# Omega-gate wire: what concentricity does for the axis potential

**The result under examination.** I take a long wire of radius $R$ and permittivity $\varepsilon_s$ inside an insulator of permittivity $\varepsilon_i$ and outer radius $b$. There is no charge in the body, in the insulator or at their interface. The outer surface has electrostatic potential $V_B$ over a gap of full angle $g$ and $V_G$ elsewhere. If body and insulator are concentric, the axis potential is

$$\varphi_0=\left(1-\frac{g}{2\pi}\right)V_G+\frac{g}{2\pi}V_B .$$

Neither permittivity nor thickness appears. I want to know what happens when the body sits off centre.

## Where the assumption enters

Let $O$ be the centre of the outer circle and $C$ the centre of the body, displaced by $d$ from $O$ towards the middle of the gap, with $R+d<b$. I use polar coordinates $(r,\alpha)$ about $O$ and $(s,\theta)$ about $C$, with both angles measured from the gap's bisector. The potential is even in $\theta$. Near the body, continuity of $\varphi$ and of $\varepsilon\,\partial\varphi/\partial s$ at $s=R$ gives, in the insulator,

$$\varphi=a_0+\sum_{n\ge1}a_n\left(s^n-\kappa\frac{R^{2n}}{s^n}\right)\cos n\theta,\qquad \kappa=\frac{\varepsilon_s-\varepsilon_i}{\varepsilon_s+\varepsilon_i}.$$

There is no logarithm because the body carries no charge. Inside the body the $n$th term is $(1-\kappa)a_ns^n\cos n\theta$, so the potential at $C$ is $a_0$.

For $d=0$ the outer surface is a circle of constant $s$. Averaging over it removes every term with $n\ge1$, and $a_0$ equals the mean surface potential $\langle U\rangle=\varphi_0$. This is the step that needs concentricity.

## Dropping it

I split the insulator potential into $P+Q$. Here $P$ is the part with $a_0$ and the powers $s^n$, and $Q$ is the part with $s^{-n}$.

- $Q$ is harmonic outside the body and vanishes at infinity, so its mean over the outer circle is zero.
- $P=\varphi-Q$ continues harmonically through the body to the whole disk $r<b$, so its mean over the outer circle is $P(O)$.

Hence $\langle U\rangle=P(O)$, while the wanted potential is $a_0=P(C)$:

$$\varphi_C=\varphi_0+P(C)-P(O).$$

This holds for any allowed $d$. To first order the difference is $a_1d$, with $a_1$ taken from the concentric problem. There the $\cos\alpha$ component of the surface potential fixes it:

$$a_1\left(b-\frac{\kappa R^2}{b}\right)=\frac1\pi\int_0^{2\pi}U\cos\alpha\,d\alpha=\frac2\pi(V_B-V_G)\sin\frac g2 .$$

The first correction is therefore

$$\boxed{\;\varphi_C-\varphi_0=(V_B-V_G)\,\frac{2bd\,\sin(g/2)}{\pi\,(b^2-\kappa R^2)}+O(d^2)\;}$$

Permittivities and thickness come back at first order in $d$. For $\varepsilon_s>\varepsilon_i$ the body strengthens the correction, since $\kappa>0$ reduces the denominator. A displacement away from the gap reverses the sign.

## Size for the InAs wire

My gap is 120° wide and faces the back-gated substrate. I represent the substrate's influence by a uniform $V_B$ on the gap surface. At 300 K I use the compiled static dielectric constant 14.84 of InAs (Rakita 2019). The other parameters are assumed:

| Assumed parameter | Value |
|---|---|
| body radius $R$ | 15 nm |
| insulator thickness $b-R$ at $d=0$ | 10 nm |
| relative permittivity of the insulator | 9 |
| displacement $d$ towards the gap | 2 nm |
| $V_G$ | 0.2 V |
| $V_B$ | −0.1 V |

These give $\kappa$ = 0.245. The concentric formula gives 100 mV on the axis, and the first correction is −14.5 mV. Put differently, the weight of $V_B$ changes from 0.333 to 0.382. If I read the gap angle from the axis potential with the concentric formula, this linear shift would add 17.4° to it.

## Checking the linear term

For finite $d$ I set $\delta=d/b$, $\rho=R/b$ and $A_n=a_nb^n$. On the outer circle $se^{i\theta}=b(e^{i\alpha}-\delta)$. Matching the coefficients of $\cos m\alpha$ gives

$$\sum_n\left[\binom nm(-\delta)^{n-m}-\kappa\rho^{2n}\binom{m-1}{n-1}\delta^{m-n}\right]A_n=\frac{2(V_B-V_G)}{\pi m}\sin\frac{mg}2,$$

where a binomial is zero if its lower entry exceeds its upper one. Then

$$\varphi_C-\varphi_0=-\sum_{n\ge1}A_n(-\delta)^n .$$

With $m,n\le12$ I get a shift of −15.2 mV, against −14.5 mV from the linear term. In this model, the terms beyond first order thus contribute −0.66 mV.

The plot below shows the shift from the matched series and from the linear term against $d$, with $R$ = 15 nm, $b$ = 25 nm, $\kappa$ = 0.245, a gap of 120°, $V_G$ = 0.2 V and $V_B$ = −0.1 V held fixed. The two agree closely at small displacements; further out the series gives the more negative shift, and the difference grows with $d$.

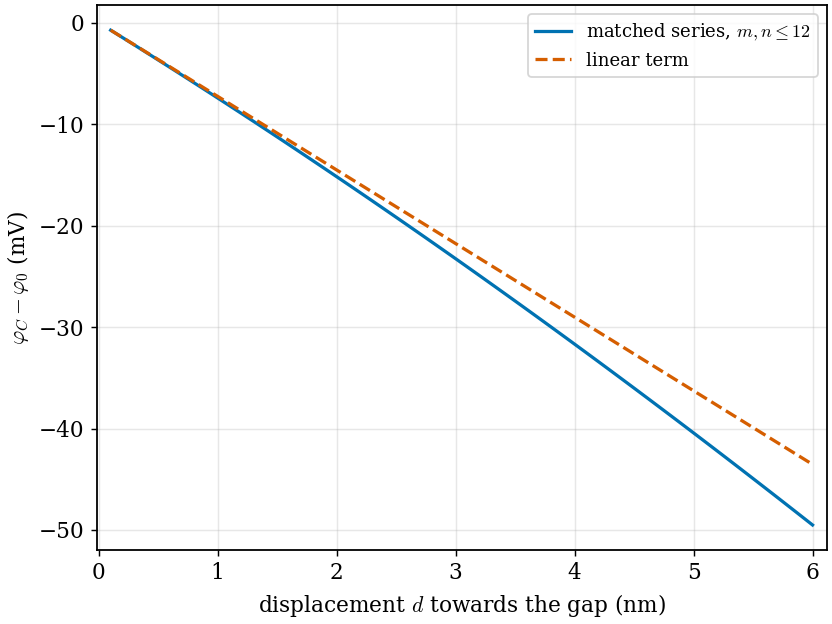

